# Periodic charging of a leaky film under a scanned beam

**Lecturer:** An ohmic film of thickness $d$, resistivity $\rho$ and absolute permittivity $\varepsilon$ lies on a grounded conductor. In every period $T$ its top surface receives a net current density $J$ for a time $t_p$, with $0<t_p<T$, and nothing for the rest. In the periodic state the surface potential peaks at

$$V_{\max}=J\rho d\,\frac{1-e^{-t_p/\tau}}{1-e^{-T/\tau}},\qquad \tau=\rho\varepsilon .$$

**Student:** Before I accept that, what does "net" mean, and what are you assuming about the film?

**Lecturer:** $J$ is the positive charge gained by the surface per unit area and time: ions arriving and secondary electrons leaving count as positive, arriving flood electrons as negative. I take $J>0$; for $J<0$ every potential below changes sign. The premises are these.

1. Fields and currents are normal to the film, and $\rho$ and $\varepsilon$ are uniform and constant.
2. The beam's charge is deposited at the top surface, and charge passes freely between film and substrate.
3. $J$ is constant during a pass, does not depend on the surface potential, and is zero between passes.
4. The electric displacement above the surface is zero.
5. The film starts without volume charge.

Let $z$ run upward from the substrate at $z=0$ to the surface at $z=d$, and let $V$ be the surface potential relative to the substrate.

## From charge to voltage

**Student:** You will want to write the field as $V/d$. Why can't charge build up inside the film and bend the potential?

**Lecturer:** Let $q(z,t)$ be the volume charge density. Charge conservation, Ohm's law and Gauss's law read

$$\frac{\partial q}{\partial t}=-\frac{\partial j}{\partial z},\qquad j=\frac{E}{\rho},\qquad \frac{\partial E}{\partial z}=\frac{q}{\varepsilon}.$$

Inserting the second and third into the first gives

$$\frac{\partial q}{\partial t}=-\frac{q}{\rho\varepsilon}=-\frac{q}{\tau}.$$

A density that starts at zero therefore stays at zero. Then $\partial E/\partial z=0$, the field is uniform, and $E=-V/d$. The minus sign says that it points down into the substrate when $V>0$.

**Student:** The surface also faces a grounded chamber wall. Doesn't some of its charge belong to that field?

**Lecturer:** Premise 4 removes that share. To see what it amounts to, suppose the wall is at distance $L$ and the gap is empty. The displacement in the gap is $\varepsilon_0V/L$, and the surface charge density would be

$$\sigma=\frac{\varepsilon V}{d}+\frac{\varepsilon_0V}{L}
=\frac{\varepsilon V}{d}\left(1+\frac{\varepsilon_0 d}{\varepsilon L}\right).$$

The bracket tends to 1 as $d/L\to0$. Premise 4 takes this limit, so

$$\sigma=\frac{\varepsilon V}{d}.$$

**Student:** And the leak?

**Lecturer:** Ohm's law gives a downward current density $V/(\rho d)$. The surface gains $J$ from the beam and loses this current to the film:

$$\frac{d\sigma}{dt}=J-\frac{V}{\rho d}.$$

Substitute $\sigma=\varepsilon V/d$ and multiply by $d/\varepsilon$:

$$\frac{dV}{dt}=\frac{Jd}{\varepsilon}-\frac{V}{\tau}.$$

With $V_\infty=J\rho d$, the source term is $Jd/\varepsilon=V_\infty/\tau$, so during a pass

$$\frac{dV}{dt}=\frac{V_\infty-V}{\tau}.$$

The thickness has dropped out of $\tau$: a thicker film has a larger resistance–area product, $\rho d$, and a smaller capacitance per area, $\varepsilon/d$, and the two multiply to $\rho\varepsilon$.

## One pass and one pause

**Student:** Solve it without guessing the exponential.

**Lecturer:** Start the clock at the beginning of a pass, where $V=V_0$. Multiply the equation by $e^{t/\tau}$ and collect the terms in $V$:

$$\frac{d}{dt}\left(Ve^{t/\tau}\right)=\frac{V_\infty}{\tau}e^{t/\tau}.$$

Integration from $0$ to $t$ gives

$$V(t)e^{t/\tau}-V_0=V_\infty\left(e^{t/\tau}-1\right),$$

and division by $e^{t/\tau}$ gives

$$V(t)=V_0e^{-t/\tau}+V_\infty\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_p .$$

During the pause the source is zero. The same equation with $V_\infty$ replaced by zero gives pure decay. If the pass ended at potential $M$, the next pass begins at

$$V_0=M\,e^{-(T-t_p)/\tau}.$$

## Many passes

**Student:** Each pass begins with a remainder from the last one. Why doesn't the potential climb without bound?

**Lecturer:** Let $M_n$ be the potential at the end of pass $n$. Put the remainder into the pass solution at $t=t_p$:

$$M_{n+1}=M_ne^{-(T-t_p)/\tau}e^{-t_p/\tau}+V_\infty\left(1-e^{-t_p/\tau}\right).$$

The two exponents add to $-T/\tau$. With

$$a=e^{-T/\tau},\qquad b=V_\infty\left(1-e^{-t_p/\tau}\right),$$

the rule is $M_{n+1}=aM_n+b$.

**Student:** So that is where $T$ comes from. I would have put the pause $T-t_p$ in the denominator, since that is when the film discharges.

**Lecturer:** The old charge leaks during the pass as well. The factor $e^{-t_p/\tau}$ in front of $V_0$ records that leak, and it completes the pause to a full period.

Now start from an uncharged surface, so that $M_1=b$. Repeated use of the rule gives

$$M_n=b\left(1+a+a^2+\dots+a^{n-1}\right)=b\,\frac{1-a^n}{1-a}.$$

Because $0<a<1$, $a^n\to0$, and the sequence converges to

$$M_*=\frac{b}{1-a}=J\rho d\,\frac{1-e^{-t_p/\tau}}{1-e^{-T/\tau}}.$$

**Student:** That used an uncharged start. What if the surface already carries charge?

**Lecturer:** The limit satisfies $M_*=aM_*+b$. Subtract this from the rule:

$$M_{n+1}-M_*=a\,(M_n-M_*).$$

The deviation shrinks by the factor $a$ in each period, whatever its initial value. The periodic state is the same for every starting potential.

**Student:** You have found the potential at the end of a pass. You have not shown that it is the maximum.

**Lecturer:** Since $t_p<T$, we have $1-e^{-t_p/\tau}<1-e^{-T/\tau}$, hence $M_*<V_\infty$. The potential at the start of the pass is smaller still, because it is $M_*$ times a decay factor. In the pass solution,

$$V_\infty-V(t)=(V_\infty-V_0)e^{-t/\tau}>0,$$

so $dV/dt>0$ throughout the pass. During the pause $dV/dt=-V/\tau<0$. The potential rises until the beam leaves and falls until it returns. Hence $V_{\max}=M_*$, and the minimum is

$$V_{\min}=V_{\max}e^{-(T-t_p)/\tau}.$$

## Checking the result

**Student:** Give me limits I can judge without the formula.

**Lecturer:** First let $\tau$ be short, with $t_p/\tau\to\infty$. Both exponentials vanish and $V_{\max}/(J\rho d)\to1$: the film reaches its steady ohmic drop within one pass.

Then let $\tau$ be long, with $T/\tau\to0$. Expanding both exponentials to first order gives

$$\frac{V_{\max}}{J\rho d}\to\frac{t_p/\tau}{T/\tau}=\frac{t_p}{T}.$$

The film then responds to the time-averaged current density $Jt_p/T$.

**Student:** Does that average mean anything between the two limits?

**Lecturer:** It fixes the mean potential for every $\tau$. Integrate the charge balance over one period of the periodic state. The surface charge returns to its initial value, so

$$0=Jt_p-\frac{1}{\rho d}\int_0^TV\,dt,
\qquad\text{hence}\qquad
\langle V\rangle=\frac1T\int_0^TV\,dt=J\rho d\,\frac{t_p}{T}.$$

The relaxation time sets how far the potential swings about this mean. The mean itself depends on $\rho$, and $\varepsilon$ does not enter it.

$\tau/T$ is varied in the plot, which shows the peak, minimum and mean potentials divided by $J\rho d$, at a fixed, assumed exposure fraction $t_p/T=$ 0.1. For short $\tau$ the potential swings between nearly zero and the full ohmic drop. As $\tau$ grows, the peak falls and the minimum rises until both close in on the mean, $t_p/T$.

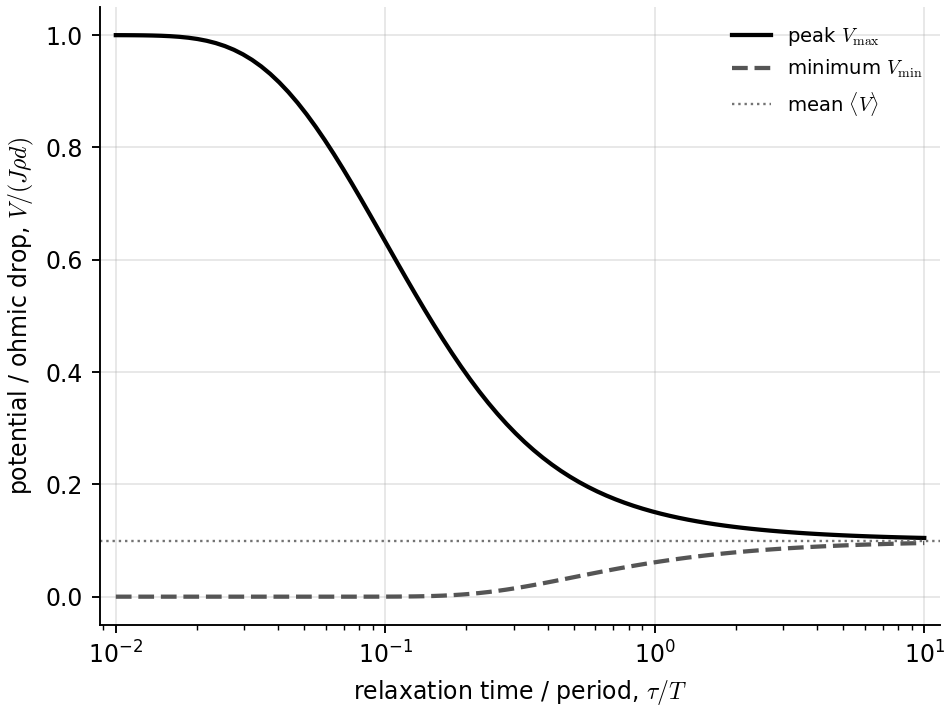

**Student:** If I make the film thinner, do I relieve its field?

**Lecturer:** At fixed $J$, no. $V_{\max}$ is proportional to $d$, so the peak field $V_{\max}/d$ is independent of $d$. Thinning lowers the voltage across the film and leaves the field in it unchanged. Reducing $|J|$ lowers both in proportion.

## An amorphous carbon hard mask

**Student:** Now use it on a hard mask under a ribbon beam. But if the ribbon goes back and forth, are the intervals between passes equal?

**Lecturer:** Take a point on the midline of a symmetric stroke. The trip from the midline to one turning point and back takes as long as the trip to the other, so this point is crossed at equal intervals. The mask is 200 nm thick and the crossing period is $T=$ 1 s.

The remaining inputs are assumed parameters of a model film and beam:

| Assumed quantity | Value |
|---|---|
| resistivity $\rho$ | 10¹² Ω cm |
| relative permittivity $\varepsilon/\varepsilon_0$ | 4 |
| exposure per pass $t_p$ | 0.1 s |
| net current density $J$ | 2 × 10⁻⁷ A/cm² |

The relaxation time is $\tau=\rho\varepsilon=$ 0.354 s, and the steady ohmic drop is $J\rho d=$ 4 V. The two fractions are

$1-e^{-t_p/\tau}=$ 0.246 and $1-e^{-T/\tau}=$ 0.941.

Their quotient times the ohmic drop gives

$V_{\max}=$ **1.05 V**.

**Student:** How much of that is left when the ribbon returns?

**Lecturer:** The decay over the pause leaves $V_{\min}=$ 0.0824 V. The mean over the period is 0.400 V, and the peak field in the mask is 5.23 × 10⁴ V/cm.

**Student:** Could I have treated the mask as a perfect capacitor, charged once from zero?

**Lecturer:** That estimate is $Jt_pd/\varepsilon=$ 1.13 V, which lies above the periodic peak for these inputs. It omits two effects of opposite sign: the leak during the pass lowers the peak, and the remainder from earlier passes raises it. With the leak included, the first pass from an uncharged surface ends at 0.984 V. The remainders then lift the peak to $V_{\max}$.

**Student:** How many passes does that take?

**Lecturer:** From $M_n=V_{\max}(1-a^n)$, the relative shortfall after $n$ passes is $a^n$. It is 5.94 % after the first pass and 0.353 % after the second. These voltages belong to the model film with the assumed parameters, under the five premises.